# Etched depth needed to build an aluminium fluoride stop

**Model and conventions**

- An etch stop layer has group-III density $n$ (atoms per volume). A fraction $x$ of its group-III atoms is aluminium, placed at random and independently.
- Full fluoride coverage takes $N_s$ aluminium atoms per area. The surface is divided into $N_s$ equal sites per area, each the top of a vertical column.
- A column holds one group-III atom per length $\ell$. Its cross-section is $1/N_s$, so $n\ell/N_s=1$ and $\ell=N_s/n$.
- An open site loses group-III atoms one by one at independent random moments, at mean rate $\nu$. Arsenic leaves with them. The open surface therefore recedes at mean rate $R_0=\nu\ell$.
- Indium leaves as a volatile product. Each released aluminium atom stays on its own site as fluoride and blocks it permanently. There is no sideways etching.
- $\theta$ is the blocked fraction of sites. $d$ is the depth of semiconductor removed, averaged over a large area; the thickness of the fluoride is not counted. At $t=0$ the layer is freshly exposed, with $\theta=0$ and $d=0$.

## Problem 1: Aluminium balance

Find the mean depth that must be etched to reach coverage $\theta$.

**Solution.** Removing a mean depth $d$ releases $nd$ group-III atoms per area. Each of them is aluminium with probability $x$, whatever was removed before it. Over a large area the released aluminium is therefore $xnd$ per area.

All of it stays, one atom per blocked site, so the retained amount is $N_s\theta$ per area. Equating the two gives

$$xnd=N_s\theta\quad\Rightarrow\quad d=\frac{N_s}{xn}\,\theta .$$

The etch rate does not enter. Full coverage, $\theta=1$, costs the depth

$$d_\infty=\frac{N_s}{xn}=\frac{\ell}{x}.$$

## Problem 2: Coverage against time

Find $\theta(t)$.

**Solution.** In a short time $dt$ an open site loses an atom with probability $\nu\,dt$, and that atom is aluminium with probability $x$. The site is thus blocked with probability $x\nu\,dt$. Blocked sites stay blocked, so

$$\frac{d\theta}{dt}=x\nu(1-\theta),\qquad x\nu=\frac{xR_0}{\ell}=\frac{xnR_0}{N_s}\equiv\frac1\tau .$$

With $\theta(0)=0$,

$$\theta(t)=1-e^{-t/\tau}=1-\exp\!\left(-\frac{xnR_0t}{N_s}\right).$$

**Check by counting.** The number of removal events that an unblocked column would have in time $t$ is Poisson distributed with mean $\nu t$. The site is still open if none of these atoms is aluminium:

$$1-\theta=\sum_{j=0}^{\infty}e^{-\nu t}\frac{(\nu t)^j}{j!}(1-x)^j=e^{-\nu t}e^{\nu t(1-x)}=e^{-x\nu t}.$$

## Problem 3: Penetration against time

Find $d(t)$ and its limit.

**Solution.** Open sites recede at $R_0$ and blocked sites do not recede, so the mean rate is $R_0(1-\theta)$:

$$d(t)=\int_0^t R_0e^{-t'/\tau}\,dt'=R_0\tau\left(1-e^{-t/\tau}\right).$$

Since $R_0\tau=N_s/(xn)=d_\infty$,

$$d(t)=d_\infty\left(1-e^{-t/\tau}\right)\;\to\;\frac{N_s}{xn}\quad(t\to\infty).$$

This equals $d_\infty\theta(t)$, in agreement with Problem 1. A larger $R_0$ shortens $\tau$ and leaves the final depth unchanged.

## Problem 4: Depth of single columns

$d_\infty$ is an area average. Find the spread of the final column depths, and the fraction of columns that pass through a stop layer $m$ group-III atoms thick.

**Solution.** A column stops at its first aluminium atom. If this is atom number $M$, counted from the top of a thick layer, then

$$P(M)=x(1-x)^{M-1},\qquad M=1,2,\dots$$

Put $q=1-x$. Differentiating $\sum_{M\ge0} q^M=1/(1-q)$ once and twice gives

$$\sum_{M\ge1} Mq^{M-1}=\frac1{x^2},\qquad \sum_{M\ge2} M(M-1)q^{M-2}=\frac2{x^3}.$$

Hence $\langle M\rangle=1/x$ and $\langle M(M-1)\rangle=2(1-x)/x^2$. The variance is

$$\frac{2(1-x)}{x^2}+\frac1x-\frac1{x^2}=\frac{1-x}{x^2}.$$

The mean depth $\ell\langle M\rangle=\ell/x$ reproduces $d_\infty$. The standard deviation of depth is

$$\sigma_\infty=\frac{\ell\sqrt{1-x}}{x}=d_\infty\sqrt{1-x}.$$

A column passes through the layer if none of its $m$ atoms is aluminium. The fraction of such columns is

$$f_m=(1-x)^m .$$

After a finite time the fraction etched through is at most $f_m$, because some of these columns may still be etching.

## Problem 5: Fluoride that lands anywhere

Change one premise: each released aluminium atom lands on a site chosen at random from the whole surface, open or blocked, and stays there. Does the penetration still saturate?

**Solution.** Aluminium is released at the rate $N_s(1-\theta)/\tau$ per area. A fraction $1-\theta$ of it lands on open sites and blocks them; the rest piles up on blocked ones. For a large number of sites,

$$\frac{d\theta}{dt}=\frac{(1-\theta)^2}{\tau}\quad\Rightarrow\quad 1-\theta=\frac{\tau}{t+\tau}.$$

The depth becomes

$$d(t)=\int_0^t\frac{R_0\tau}{t'+\tau}\,dt'=d_\infty\ln\!\left(1+\frac t\tau\right),$$

which grows without bound. Retaining all the aluminium is therefore not sufficient for saturation at $N_s/(xn)$: each retained atom must also block a site that was open.

## Problem 6: InGaAs stopping on InAlAs

An InGaAs film of thickness $H=$ 100 nm lies on In$_{1-x}$Al$_x$As with $x=$ 0.48. It is etched in a SiCl$_4$/SF$_6$ plasma, modelled by the premises above: fluorine supplies the blocking fluoride, and chlorine removes the other group-III atoms. The stop layer is 5 nm thick.

Assumed model parameters:

- group-III density of the stop layer $n=$ 2 × 10²² cm$^{-3}$;
- full-coverage density $N_s=$ 10¹⁵ cm$^{-2}$;
- open-surface rate of the stop layer $R_0=$ 1 nm/s;
- mean InGaAs rate $R_G=$ 1 nm/s.

The InGaAs rate varies over the wafer between $R_G(1-u)$ and $R_G(1+u)$, with $u=$ 0.05. Etching ends when the slowest place clears. Find the loss of stop layer at the fastest place, taking $R_0$ as the stop-layer rate there.

**Solution.**

*Overetch time.* InGaAs contains no aluminium, so the stop surface starts with $\theta=0$ when the film clears. The fastest place is then exposed for

$$t_o=\frac{H}{R_G}\left(\frac1{1-u}-\frac1{1+u}\right)=\frac{H}{R_G}\,\frac{2u}{1-u^2},$$

which is 10.0 s.

*Depth and time scales.* The column length per group-III atom is $\ell=N_s/n=$ 0.500 nm. The depth that builds the complete stop is

$$d_\infty=\frac{N_s}{xn},$$

which is 1.04 nm, and $\tau=d_\infty/R_0$ is 1.04 s. Coverage 0.99 is reached after $\tau\ln[1/(1-\theta)]=$ 4.80 s, before the overetch ends.

*State at the end of the overetch.*

| Quantity | Value |
|---|---|
| open fraction $e^{-t_o/\tau}$ | 6.61 × 10⁻⁵ |
| mean loss $d(t_o)$ | 1.04 nm |
| loss without blocking, $R_0t_o$, in a sufficiently thick layer | 10.0 nm |
| loss if fluoride lands anywhere (Problem 5), in a sufficiently thick layer | 2.46 nm |

The mean loss in the second row uses the thick-layer law of Problem 3. In the finite layer, columns that pass through it stop contributing to its loss, so this value is an upper bound there.

Exposure time $t$ runs along the horizontal axis of the figure, which shows the mean loss in a sufficiently thick layer for $x=$ 0.48, $n=$ 2 × 10²² cm$^{-3}$, $N_s=$ 10¹⁵ cm$^{-2}$ and $R_0=$ 1 nm/s. If the fluoride stays on its own site, the loss levels off at $d_\infty$ well before the overetch ends. If it lands anywhere, the loss passes $d_\infty$ and is still growing at $t_o$.

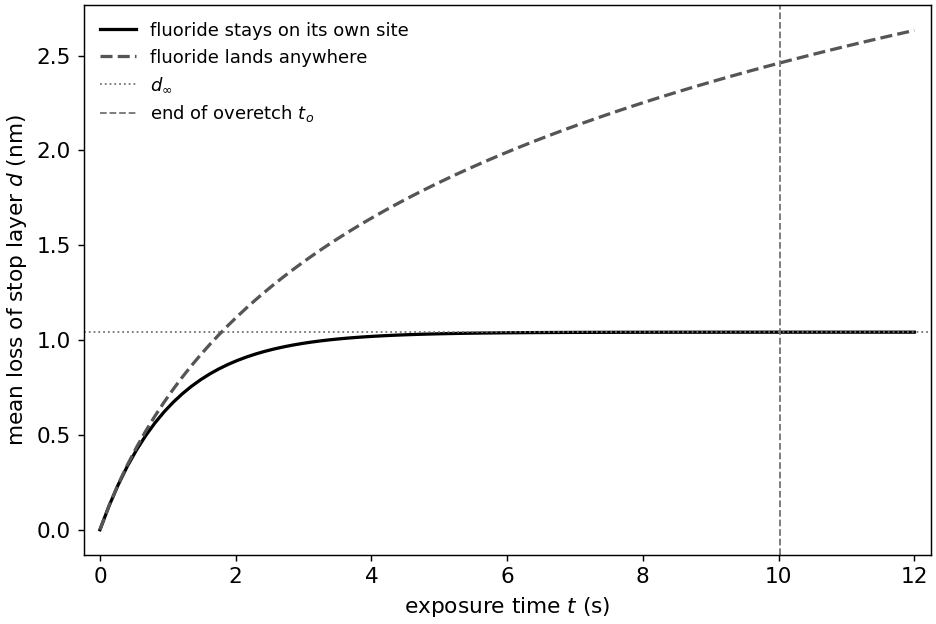

*Columns that leak.* The stop layer is $m=hn/N_s=$ 10 group-III atoms thick, where $h$ is its thickness. The fraction of columns without aluminium is $(1-x)^m=$ 0.00145. This bounds the fraction of the area etched through, for any overetch time. In a thick layer the final column depths have the standard deviation $d_\infty\sqrt{1-x}=$ 0.751 nm.

*Composition needed.* If the final mean loss in a thick layer may not exceed $d_{\max}=$ 2 nm, then $N_s/(xn)\le d_{\max}$ requires

$$x\ge\frac{N_s}{n\,d_{\max}},$$

which is 0.250. The chosen composition meets this condition.

**Result.** With every released aluminium atom retained on the site it came from, the stop costs a mean depth $N_s/(xn)$, here 1.04 nm for the assumed $n$ and $N_s$. The etch rate sets how soon the stop forms, and $n$, $x$ and $N_s$ set how deep.